\section*{Expected mean squares for oxide thickness sampled by lot, wafer and site}

\subsection*{1. The sampling plan and its model}

A vertical batch furnace grows thermal SiO$_2$ on silicon wafers. Each lot is oxidised in a run of its own. From each of $a$ lots, $b$ wafers are taken, and on each wafer the oxide thickness is read once at each of $n$ sites, with $a,b,n\ge 2$. The plan is balanced: $b$ is the same for every lot and $n$ is the same for every wafer. Wafers are nested in lots, because wafer 1 of one lot and wafer 1 of another share nothing but a label. Sites are nested in wafers in the same sense.

Let $y_{ijk}$ be the reading at site $k$ of wafer $j$ of lot $i$. The model is
\begin{equation}
y_{ijk}=\mu+L_i+W_{ij}+e_{ijk},
\qquad i=1,\dots,a,\quad j=1,\dots,b,\quad k=1,\dots,n .
\end{equation}
The premises are these.
\begin{itemize}
\item $\mu$ is a fixed constant.
\item $L_i$, $W_{ij}$ and $e_{ijk}$ are random with mean zero and finite variances $\sigma_L^2$, $\sigma_W^2$ and $\sigma_E^2$.
\item Any two different effects are uncorrelated, whether they belong to the same level or to different levels.
\end{itemize}
The lot effect $L_i$ carries what a whole run has in common. The wafer effect $W_{ij}$ carries what one wafer has in common, including the effect of its randomly drawn place in the boat. The term $e_{ijk}$ is the sum of the departure at a randomly drawn site and the reading error. With one reading per site these two parts enter the data through their sum, so $\sigma_E^2$ is the variance of that sum. No normal distribution is assumed.

\textbf{Predict.} Two readings come from the same wafer. Which effects do they share, and what is their covariance?

\textbf{Answer.} They share $L_i$ and $W_{ij}$, so their covariance is $\sigma_L^2+\sigma_W^2$. Two readings from different wafers of one lot share $L_i$ and have covariance $\sigma_L^2$. Readings from different lots have covariance zero. The readings are therefore not a set of $abn$ uncorrelated values when $\sigma_L^2$ or $\sigma_W^2$ is positive, and the analysis below proceeds level by level.

\subsection*{2. Means and sums of squares}

A dot replaces an index over which an average has been taken. Averaging the model over sites, then over wafers, then over lots gives
\begin{align}
\bar y_{ij\cdot}&=\mu+L_i+W_{ij}+\bar e_{ij\cdot},\\
\bar y_{i\cdot\cdot}&=\mu+L_i+\bar W_{i\cdot}+\bar e_{i\cdot\cdot},\\
\bar y_{\cdot\cdot\cdot}&=\mu+\bar L_{\cdot}+\bar W_{\cdot\cdot}+\bar e_{\cdot\cdot\cdot}.
\end{align}
The departure of a reading from the grand mean splits into three steps down the hierarchy:
\begin{equation}
y_{ijk}-\bar y_{\cdot\cdot\cdot}
=(y_{ijk}-\bar y_{ij\cdot})+(\bar y_{ij\cdot}-\bar y_{i\cdot\cdot})+(\bar y_{i\cdot\cdot}-\bar y_{\cdot\cdot\cdot}).
\end{equation}

\textbf{Predict.} Square both sides and sum over all readings. What happens to the three cross terms?

\textbf{Answer.} They vanish. The second and third brackets do not depend on $k$, and the first bracket sums to zero over $k$, so both products with the first bracket sum to zero. The third bracket does not depend on $j$, and the second sums to zero over $j$, so their product sums to zero as well. Hence
\begin{equation}
\sum_{i,j,k}(y_{ijk}-\bar y_{\cdot\cdot\cdot})^2=SS_{\rm site}+SS_{\rm wafer}+SS_{\rm lot},
\end{equation}
with
\begin{align}
SS_{\rm site}&=\sum_{i,j,k}(y_{ijk}-\bar y_{ij\cdot})^2,\\
SS_{\rm wafer}&=n\sum_{i,j}(\bar y_{ij\cdot}-\bar y_{i\cdot\cdot})^2,\\
SS_{\rm lot}&=bn\sum_{i}(\bar y_{i\cdot\cdot}-\bar y_{\cdot\cdot\cdot})^2 .
\end{align}
The factor $n$ arises because each wafer term is repeated for $n$ readings, and the factor $bn$ because each lot term is repeated for $bn$ readings.

The mean squares are the sums of squares divided by their degrees of freedom:
\begin{equation}
MS_{\rm site}=\frac{SS_{\rm site}}{ab(n-1)},\qquad
MS_{\rm wafer}=\frac{SS_{\rm wafer}}{a(b-1)},\qquad
MS_{\rm lot}=\frac{SS_{\rm lot}}{a-1}.
\end{equation}
The divisors add up to $abn-ab+ab-a+a-1=abn-1$.

\subsection*{3. One lemma for all three levels}

Each sum of squares consists of squared departures of some quantities from their own average. One lemma therefore serves all three.

\textbf{Lemma.} Let $X_1,\dots,X_m$, with $m\ge2$, have a common mean $\nu$ and a common finite variance $v$, and let them be pairwise uncorrelated. Then
\begin{equation}
\mathrm{E}\sum_{r=1}^m (X_r-\bar X)^2=(m-1)\,v .
\end{equation}

\textbf{Proof.} Put $D_r=X_r-\nu$. Then $X_r-\bar X=D_r-\bar D$, and expanding the square gives
\begin{equation}
\sum_r(D_r-\bar D)^2=\sum_r D_r^2-2\bar D\sum_r D_r+m\bar D^2=\sum_r D_r^2-m\bar D^2,
\end{equation}
because $\sum_r D_r=m\bar D$. The first sum has expectation $mv$.

\textbf{Predict.} What is the expectation of $m\bar D^2$?

\textbf{Answer.} Since $\mathrm{E}[D_rD_s]=0$ for $r\neq s$,
\begin{equation}
\mathrm{E}[\bar D^2]=\frac1{m^2}\sum_{r,s}\mathrm{E}[D_rD_s]=\frac{mv}{m^2}=\frac vm ,
\end{equation}
so $m\bar D^2$ has expectation $v$. The difference is $mv-v=(m-1)v$, which proves the lemma.

The proof also yields the variance of an average of $m$ such quantities, namely $v/m$. This is used at the wafer and lot levels.

\subsection*{4. Sites within a wafer}

Subtract the wafer mean from a reading on that wafer. The terms $\mu$, $L_i$ and $W_{ij}$ occur in both and cancel:
\begin{equation}
y_{ijk}-\bar y_{ij\cdot}=e_{ijk}-\bar e_{ij\cdot}.
\end{equation}
For a fixed wafer the $n$ values $e_{ijk}$ meet the conditions of the lemma with $m=n$ and $v=\sigma_E^2$. Each wafer contributes $(n-1)\sigma_E^2$ to the expectation, and there are $ab$ wafers. Thus $\mathrm{E}[SS_{\rm site}]=ab(n-1)\sigma_E^2$, and
\begin{equation}
\mathrm{E}[MS_{\rm site}]=\sigma_E^2 .
\end{equation}

\subsection*{5. Wafers within a lot}

\textbf{Predict.} Which effects survive in $\bar y_{ij\cdot}-\bar y_{i\cdot\cdot}$? Is the result free of site variation?

\textbf{Answer.} The terms $\mu$ and $L_i$ cancel. The wafer effect survives, and so does the average of the site terms, because a wafer mean is formed from finitely many sites. Define
\begin{equation}
U_{ij}=W_{ij}+\bar e_{ij\cdot},\qquad\text{so that}\qquad
\bar y_{ij\cdot}-\bar y_{i\cdot\cdot}=U_{ij}-\bar U_{i\cdot}.
\end{equation}
The two parts of $U_{ij}$ are uncorrelated, and the average of $n$ site terms has variance $\sigma_E^2/n$. Therefore
\begin{equation}
\mathrm{Var}(U_{ij})=\sigma_W^2+\frac{\sigma_E^2}{n}.
\end{equation}
For two different wafers, $U_{ij}$ and $U_{ij'}$ contain no common effect, so they are uncorrelated. The lemma applies within each lot with $m=b$. Summing over $a$ lots and restoring the factor $n$ gives
\begin{equation}
\mathrm{E}[SS_{\rm wafer}]=n\,a(b-1)\left(\sigma_W^2+\frac{\sigma_E^2}{n}\right),
\end{equation}
and division by $a(b-1)$ gives
\begin{equation}
\mathrm{E}[MS_{\rm wafer}]=\sigma_E^2+n\,\sigma_W^2 .
\end{equation}

\textbf{Check yourself.} Someone takes the sample variance of the $b$ wafer means in one lot, with divisor $b-1$, as an estimate of $\sigma_W^2$. By how much is it off on average? The lemma gives its expectation as $\sigma_W^2+\sigma_E^2/n$, so it is too high by $\sigma_E^2/n$.

\subsection*{6. Lots}

\textbf{Predict.} Write down the quantity that plays the part of $U_{ij}$ one level higher, and its variance, before reading on.

\textbf{Answer.} In the difference $\bar y_{i\cdot\cdot}-\bar y_{\cdot\cdot\cdot}$ the constant $\mu$ cancels and all three kinds of effect remain. Define
\begin{equation}
V_i=L_i+\bar W_{i\cdot}+\bar e_{i\cdot\cdot},\qquad\text{so that}\qquad
\bar y_{i\cdot\cdot}-\bar y_{\cdot\cdot\cdot}=V_i-\bar V_{\cdot}.
\end{equation}
The average $\bar W_{i\cdot}$ runs over $b$ wafer effects and $\bar e_{i\cdot\cdot}$ over $bn$ site terms. The three parts are uncorrelated, hence
\begin{equation}
\mathrm{Var}(V_i)=\sigma_L^2+\frac{\sigma_W^2}{b}+\frac{\sigma_E^2}{bn}.
\end{equation}
Different lots have no effect in common, so the $V_i$ are uncorrelated. The lemma with $m=a$ and the factor $bn$ give
\begin{equation}
\mathrm{E}[SS_{\rm lot}]=bn\,(a-1)\left(\sigma_L^2+\frac{\sigma_W^2}{b}+\frac{\sigma_E^2}{bn}\right),
\end{equation}
and division by $a-1$ gives
\begin{equation}
\mathrm{E}[MS_{\rm lot}]=\sigma_E^2+n\,\sigma_W^2+bn\,\sigma_L^2 .
\end{equation}

The coefficients can be read as counts. One value of $e_{ijk}$ enters 1 reading, one value of $W_{ij}$ enters $n$ readings, and one value of $L_i$ enters $bn$ readings.

\subsection*{7. From mean squares to variance components}

The three expectations form a staircase: each contains the one below it and one new term.

\textbf{Predict.} How do you isolate $\sigma_W^2$ and $\sigma_L^2$?

\textbf{Answer.} Subtract neighbouring mean squares, then divide by the coefficient of the new term:
\begin{equation}
\hat\sigma_E^2=MS_{\rm site},\qquad
\hat\sigma_W^2=\frac{MS_{\rm wafer}-MS_{\rm site}}{n},\qquad
\hat\sigma_L^2=\frac{MS_{\rm lot}-MS_{\rm wafer}}{bn}.
\end{equation}
Expectation is linear, so
\begin{align}
\mathrm{E}[\hat\sigma_W^2]&=\frac{(\sigma_E^2+n\sigma_W^2)-\sigma_E^2}{n}=\sigma_W^2,\\
\mathrm{E}[\hat\sigma_L^2]&=\frac{(\sigma_E^2+n\sigma_W^2+bn\sigma_L^2)-(\sigma_E^2+n\sigma_W^2)}{bn}=\sigma_L^2 .
\end{align}
Together with $\mathrm{E}[\hat\sigma_E^2]=\sigma_E^2$ this shows that all three estimates are unbiased under the premises of Section 1.

\textbf{Predict.} Can $\hat\sigma_W^2$ be negative, although $\sigma_W^2$ cannot?

\textbf{Answer.} Yes. If the wafer means within every lot coincide while the sites differ, then $MS_{\rm wafer}=0$ and $\hat\sigma_W^2=-MS_{\rm site}/n<0$. Replacing negative values by zero costs the unbiasedness. For any estimate $X$ with finite mean,
\begin{equation}
\mathrm{E}[\max(X,0)]=\mathrm{E}[X]+\mathrm{E}[\max(-X,0)],
\end{equation}
and the last term is positive whenever $X$ is negative with positive probability. The truncated estimate is then too high on average.

\subsection*{8. What the lot mean square says about the grand mean}

The grand mean is $\bar y_{\cdot\cdot\cdot}=\mu+\bar V_{\cdot}$, an average over $a$ uncorrelated quantities $V_i$. Its variance is
\begin{equation}
\mathrm{Var}(\bar y_{\cdot\cdot\cdot})=\frac{\sigma_L^2}{a}+\frac{\sigma_W^2}{ab}+\frac{\sigma_E^2}{abn}
=\frac{\mathrm{E}[MS_{\rm lot}]}{abn}.
\end{equation}
Hence $MS_{\rm lot}/(abn)$ is an unbiased estimate of the variance of the grand mean.

\textbf{Predict.} You may add sites, wafers or lots. Which of these lowers the term $\sigma_L^2/a$?

\textbf{Answer.} Adding lots does. Increasing $b$ or $n$ at fixed $a$ leaves that term unchanged, so the variance of the grand mean cannot fall below $\sigma_L^2/a$ by that route.

\subsection*{9. Numerical illustration: a furnace oxide}

Take $a=4$ lots, $b=2$ wafers per lot and $n=3$ sites per wafer. The thickness readings below are made up for this exercise and are in nm.

\begin{center}
\begin{tabular}{cccccc}
\hline
Lot & Wafer & Site 1 & Site 2 & Site 3 & Wafer mean\\
\hline
1 & 1 & 100.2 & 100.9 & 100.6 & 100.57\\
1 & 2 & 101.1 & 101.6 & 100.9 & 101.20\\
2 & 1 & 98.7 & 99.3 & 98.8 & 98.93\\
2 & 2 & 99.6 & 99.2 & 100.0 & 99.60\\
3 & 1 & 101.9 & 102.4 & 101.7 & 102.00\\
3 & 2 & 101.0 & 101.6 & 101.2 & 101.27\\
4 & 1 & 99.8 & 100.5 & 100.3 & 100.20\\
4 & 2 & 99.1 & 99.7 & 99.5 & 99.43\\
\hline
\end{tabular}
\end{center}

The lot means are 100.88, 99.27, 101.63 and 99.82 nm, and the grand mean is 100.40 nm. The definitions of Section 2 give the following table.

\begin{center}
\begin{tabular}{lccc}
\hline
Level & Sum of squares (nm$^2$) & Degrees of freedom & Mean square (nm$^2$)\\
\hline
Site & 1.93 & 16 & 0.120\\
Wafer & 2.96 & 4 & 0.739\\
Lot & 20.3 & 3 & 6.76\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Before computing, decide what to divide by in each difference.

\textbf{Answer.} The wafer difference is divided by $n=3$ and the lot difference by $bn=6$:
\begin{align}
\hat\sigma_E^2&=0.120\ \mathrm{nm}^2,\\
\hat\sigma_W^2&=\frac{MS_{\rm wafer}-MS_{\rm site}}{3}=0.206\ \mathrm{nm}^2,\\
\hat\sigma_L^2&=\frac{MS_{\rm lot}-MS_{\rm wafer}}{6}=1.00\ \mathrm{nm}^2 .
\end{align}
The square roots are 0.347 nm for sites, 0.454 nm for wafers and 1.00 nm for lots. The unbiasedness proved above belongs to the variances, not to these roots.

The variance of a single reading is $\sigma_L^2+\sigma_W^2+\sigma_E^2$, since its three effects are uncorrelated. Its estimate is 1.33 nm$^2$, of which lots contribute 75\,\%, wafers 16\,\% and sites 9.1\,\%. For these readings the lot component is the largest.

The estimated variance of the grand mean is $MS_{\rm lot}/(abn)=0.282$ nm$^2$, with square root 0.531 nm. The part $\hat\sigma_L^2/a$ makes up 89\,\% of this variance, and by Section 8 that part is lowered by sampling more lots, not by reading more sites or wafers in the same four lots.

The factor $f$ multiplies either $a$, $b$ or $n$ in the figure, starting from $a=4$, $b=2$ and $n=3$, while the other two numbers and the estimated variance components are held fixed. The variance of the grand mean falls as $1/f$ when lots are added. With more wafers per lot or more sites per wafer it stays above the line $\hat\sigma_L^2/a=0.251$ nm$^2$ for the original lots.

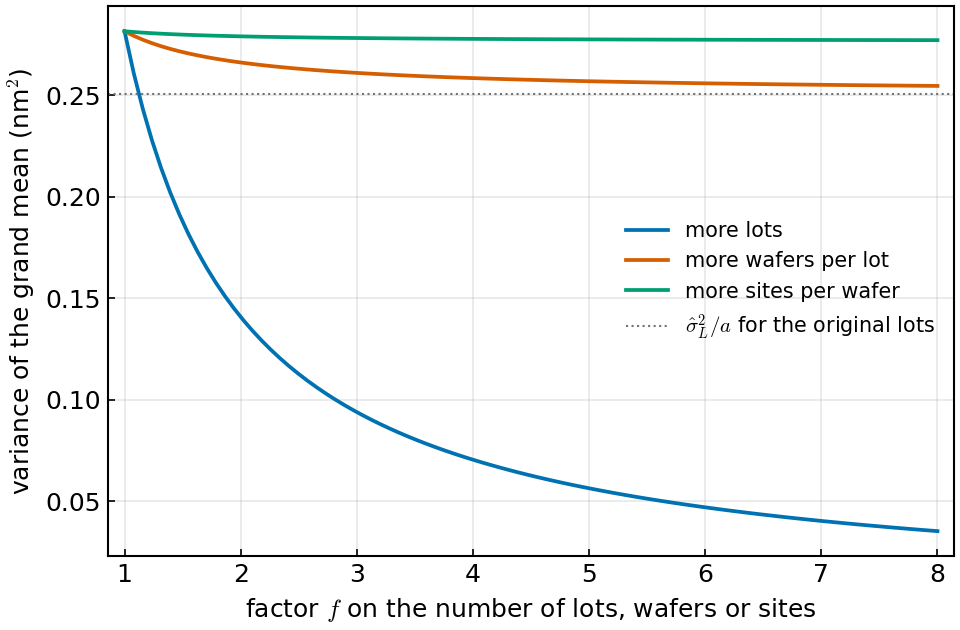

